Lecturer: Here is the problem. A model process for atomic layer etching of silicon alternates two steps, with purges between them: Cl₂ chlorinates the surface, and Ar⁺ ions remove the chlorinated layer. Take three made-up readings on an open, flat surface. The full cycle removes E₀ = 0.8 nm. The Cl₂ step run alone removes α₀ = 0.02 nm per cycle, and the ion step run alone removes β₀ = 0.06 nm per cycle. The synergy fraction is defined on the open surface as

S = (E₀ − α₀ − β₀)/E₀.

The same recipe etches a trench of width w = 20 nm. In the model the walls stay vertical, the floor stays flat, and the mask has zero thickness and does not erode, so the aspect ratio at depth z is A = z/w. The fluxes of Cl₂ and of ions at the floor are both assumed to equal their open-surface values times

f(A) = 1/(1 + A/B),

with an assumed B = 10. What either step removes alone is taken proportional to its flux and its duration. If E(A) is the etch per cycle at the floor, the lag is the fractional loss

L = (E₀ − E(A))/E₀.

(a) Find S.

(b) Suppose that the synergistic part of the etch is saturated at every depth. Derive an upper bound on L, and evaluate L at A = 10, 30 and 60.

(c) Under the same premise, find the trench depth after N = 500 cycles, starting from z = 0.

(d) Replace saturation by first-order kinetics. Each step is assumed to deliver n = 20 characteristic doses to the open surface, where one characteristic dose leaves 1/e of the available sites unconverted. Find the aspect ratio beyond which the bound of (b) is exceeded.

(e) With these kinetics, lengthen both steps by a factor k = 2. Find the new synergy fraction and the lag at A = 60.

All numerical results belong to this model.

Student: Part (a) is arithmetic. The parasitic part, meaning what the two steps remove on their own, is P₀ = α₀ + β₀ = 0.080 nm per cycle. The synergistic part is the rest, G₀ = E₀ − P₀ = 0.72 nm per cycle. Hence

S = G₀/E₀ = (0.72 nm)/(0.80 nm) = 0.90.

But I object to the split. In the full cycle the ions strike a chlorinated surface, and when the ion step runs alone they strike a bare one. Why should the contributions add?

Lecturer: They add by definition. Let α(A) and β(A) be what the steps remove alone from a floor at aspect ratio A. Set P(A) = α(A) + β(A), and define G(A) = E(A) − P(A). Then

E(A) = G(A) + P(A),   (1)

and any influence of one step on the other is counted in G. The physics enters through two premises. The first is saturation: G(A) = G₀ at every A. The second is that the parasitic part may fall with depth but does not turn into deposition: 0 ≤ P(A) ≤ P₀.

Student: Before you use either premise, I want to see the lag without them.

Lecturer: Introduce the ratios h = G(A)/G₀ and p = P(A)/P₀. Since G₀ = SE₀ and P₀ = (1 − S)E₀, equation (1) gives

E(A)/E₀ = Sh + (1 − S)p.

Subtract this from 1 = S + (1 − S):

L = S(1 − h) + (1 − S)(1 − p).   (2)

The lag is a weighted mean of the fractional losses of the two parts, with weights S and 1 − S. Saturation sets h = 1 and removes the first term. The second premise puts p between 0 and 1. Therefore

L = (1 − S)(1 − p), and 0 ≤ L ≤ 1 − S.   (3)

For our recipe the lag cannot exceed 10 %, and the floor loses at most 0.080 nm of etch per cycle.

Student: You never used f(A). A bound on a transport effect ought to depend on the transport.

Lecturer: Transport decides where p lies between 0 and 1. The worst it can do under the premises is to take away the whole parasitic part, and that part is the fraction 1 − S of the open-surface etch. So (3) holds for any feature shape, and also when Cl₂ and ions are attenuated differently, provided that the two premises hold.

For the actual values we do need f. Both α and β are proportional to it, so p = f and

E(A) = G₀ + P₀f(A), L = (1 − S)(1 − f) = (1 − S)A/(A + B).

The three cases are:

A = 10: f = 0.500, E = 0.760 nm per cycle, L = 5 %.

A = 30: f = 0.250, E = 0.740 nm per cycle, L = 7.50 %.

A = 60: f = 0.143, E = 0.731 nm per cycle, L = 8.57 %.

As A grows without limit, L tends to 1 − S, so no smaller bound follows from these premises.

Student: In the last case the floor has lost 85.7 % of its flux and just 8.57 % of its etch. Have you dropped something?

Lecturer: An etch wholly proportional to flux would have E(A) = E₀f and hence L = 1 − f, the first of your two numbers. Here the saturated part does not respond to the flux, so the loss of flux is multiplied by 1 − S.

Student: And if I divide the loss by the floor value instead of the open-surface value?

Lecturer: Then you have a different quantity with a different bound. The ratio (E₀ − E)/E equals L/(1 − L), which increases with L, so it is at most (1 − S)/S = 11.1 %. The bound 1 − S goes with E₀ in the denominator and with S taken on the open surface.

Student: On to (c), then. Equation (3) is about one cycle. Each cycle deepens the trench and slows the next one, so I expect the losses to compound past the bound.

Lecturer: Each cycle removes at least G₀ = SE₀ and at most E₀, whatever the depth reached before it. Adding N cycles gives

SNE₀ ≤ z ≤ NE₀.   (4)

The open surface recedes by NE₀ = 400 nm, so the trench depth lies between 360 nm and 400 nm. The fractional depth deficit 1 − z/(NE₀) thus obeys the same bound as L. Two trenches of any widths that satisfy the premises differ in depth by at most 40 nm.

To find z itself, treat the cycle number as continuous and define the length ℓ = Bw = 200 nm. Then f = ℓ/(ℓ + z), and

dz/dN = G₀ + P₀ℓ/(ℓ + z) = (E₀ℓ + G₀z)/(ℓ + z).

Invert this and divide out, using E₀ − G₀ = P₀:

dN/dz = 1/G₀ − (P₀ℓ/G₀)/(E₀ℓ + G₀z).

Integration from z = 0 gives

N = z/G₀ − (P₀ℓ/G₀²) ln(1 + G₀z/(E₀ℓ)).

Multiply by G₀ and express the ratios through S:

z = SNE₀ + [(1 − S)/S] ℓ ln(1 + Sz/ℓ).   (5)

The first term is the synergistic depth, and the second is what the parasitic etch adds.

Student: But z stands on both sides.

Lecturer: Since dN/dz is positive, each N has a single positive solution. With our data, (5) reads

z = 360 nm + (22.2 nm) ln(1 + z/(222 nm)),

and its numerical root is z = 382 nm. The final aspect ratio is 19.1. The trench falls short of the open surface by 17.8 nm, a depth deficit of 4.44 %.

Student: At that aspect ratio your formula gives L = 6.56 %. Why do the two percentages disagree?

Lecturer: Because dz/dN = E₀(1 − L), the depth deficit is the average of L over all the cycles. The lag starts at zero and rises with depth, so its average is smaller than its final value.

Student: I still distrust the first premise. You let the flux tend to zero and kept the surface saturated. A step of finite length cannot do that.

Lecturer: That is part (d). Let θ be the chlorinated fraction of the surface sites, and let s be the dose received, counted in characteristic doses. First-order kinetics means dθ/ds = 1 − θ during chlorination and dθ/ds = −θ during ion bombardment. Assume that removing a chlorinated site takes away a fixed amount of silicon and exposes a bare site, and that the parasitic etch adds to this without changing θ. Then G is proportional to the fall of θ during the ion step.

At the floor each step delivers s = nf. Write q = exp(−nf). Chlorination multiplies the bare fraction by q, and bombardment multiplies the chlorinated fraction by q.

Student: Then each step converts a fraction 1 − q, and G is proportional to (1 − q)².

Lecturer: That describes a first cycle on a bare surface. Chlorine that survives the ion step carries over to the next cycle, so we take the state that repeats from cycle to cycle at fixed A. Call the coverage θ₁ after chlorination and θ₂ after bombardment:

1 − θ₁ = q(1 − θ₂), θ₂ = qθ₁.

Substitution gives θ₁(1 − q²) = 1 − q, so θ₁ = 1/(1 + q). The fraction removed per cycle is

θ₁ − θ₂ = (1 − q)/(1 + q) = tanh(nf/2).

Dividing by the open-surface value, for which f = 1, gives

h = tanh(nf/2)/tanh(n/2).   (6)

Put this into (2), with p = f as before:

A = 10: h = 0.9999, L = 5.01 %.

A = 30: h = 0.9866, L = 8.70 %.

A = 60: h = 0.8914, L = 18.3 %.

Student: The last one breaks your bound.

Lecturer: It violates the saturation premise, and (2) says when that is enough to exceed the bound. Rearranged, L > 1 − S is equivalent to

S(1 − h) > (1 − S)f.   (7)

The synergistic etch that has been lost must outweigh the parasitic etch that remains. As A increases, the left side rises from 0 towards S, while the right side falls from 1 − S towards 0. There is therefore a single crossing. Solving numerically with (6) puts it at A = 35.5, where f = 0.220 and each step delivers 4.39 characteristic doses to the floor.

Student: Does that spoil the answer to (c)?

Lecturer: That trench ends at A = 19.1, short of the crossing. To measure the effect, assume that the repeating state follows the slowly changing depth, and integrate dN = dz/(G₀h + P₀f) numerically up to the same 382 nm. It takes 500.2 cycles instead of 500.

Student: Then a lag below 1 − S would tell me that the floor is saturated.

Lecturer: It would not. At A = 30 the lag is 8.70 %, below the bound, although the synergistic part has already lost 1.3 %. The valid inference runs the other way. As long as p ≥ 0, the relation 1 − L = Sh + (1 − S)p implies

h ≤ (1 − L)/S.

A lag above 1 − S therefore proves that h < 1, with no kinetic model needed. The lag of 18.3 % at A = 60 requires h ≤ 0.907, and the value 0.891 from (6) satisfies this.

Student: For (e) the cure seems plain. I lengthen the steps until the floor saturates, and the lag drops back under 10 %.

Lecturer: Longer steps also change S. Multiplying both durations by k turns n into kn and P₀ into kP₀. On the open surface the synergistic part becomes

G₀′ = G₀ tanh(kn/2)/tanh(n/2),

which is 0.720 nm per cycle for k = 2, while the parasitic part grows to 0.160 nm per cycle. The new synergy fraction is

S′ = G₀′/(G₀′ + kP₀) = (0.720 nm)/(0.880 nm) = 0.818.

At A = 60 the floor now has h′ = tanh(knf/2)/tanh(kn/2) = 0.9934, and p is still f. Equation (2) gives

L′ = S′(1 − h′) + (1 − S′)(1 − f) = 0.54 % + 15.58 % = 16.12 %.

This is less than the 18.3 % we had before, and it lies below the new value of 1 − S′, which is 18.2 %. It remains above the original 10 %. At A = 10 the same change raises the lag from 5.01 % to 9.09 %.

Equation (2) gives the lag at every aspect ratio, and the plot shows it for the cases of (b), (d) and (e), with B = 10 throughout and with S = 0.90 and n = 20 for the original recipe. The saturated curve stays below 1 − S, while the first-order curve follows it at small A, then pulls away and crosses that bound at A = 35.5. Lengthening the steps by k = 2 raises the lag in shallow trenches and lowers it only in deep ones, where the original steps leave the floor well short of saturation.

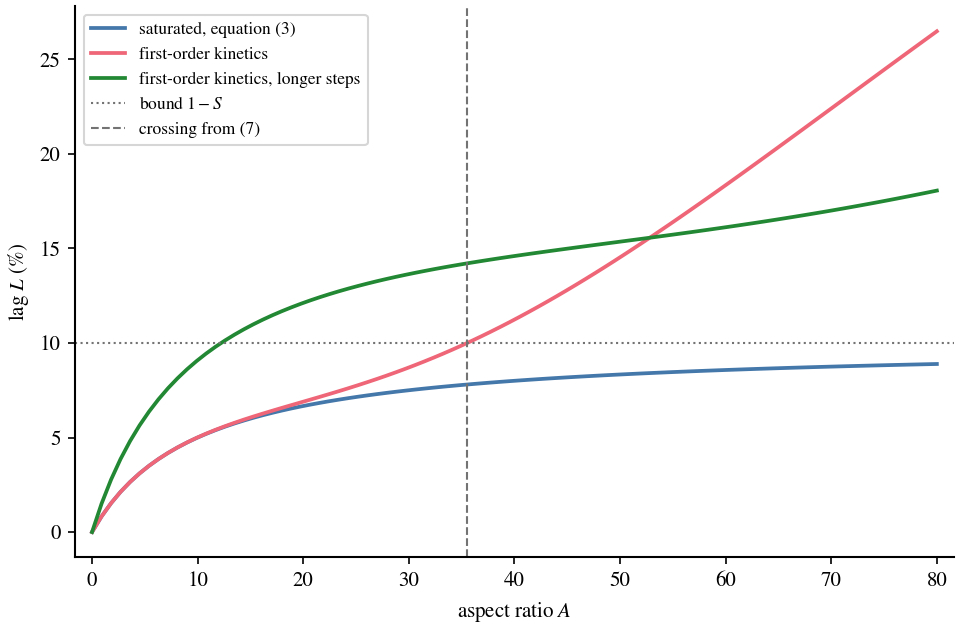

Student: So longer steps reduce the first term of (2) at the price of the second. Could another factor do better?

Lecturer: Minimise the same expression for L′ numerically over 1 ≤ k ≤ 3 at A = 60. The minimum lies at k = 1.49, with a lag of 14.6 %, so no factor in that range brings this floor down to 10 %. To guarantee a lag of at most 10 % by means of (3), one and the same recipe must have S ≥ 0.90 on the open surface and keep its synergistic part saturated at the floor, with a parasitic part there that is not negative.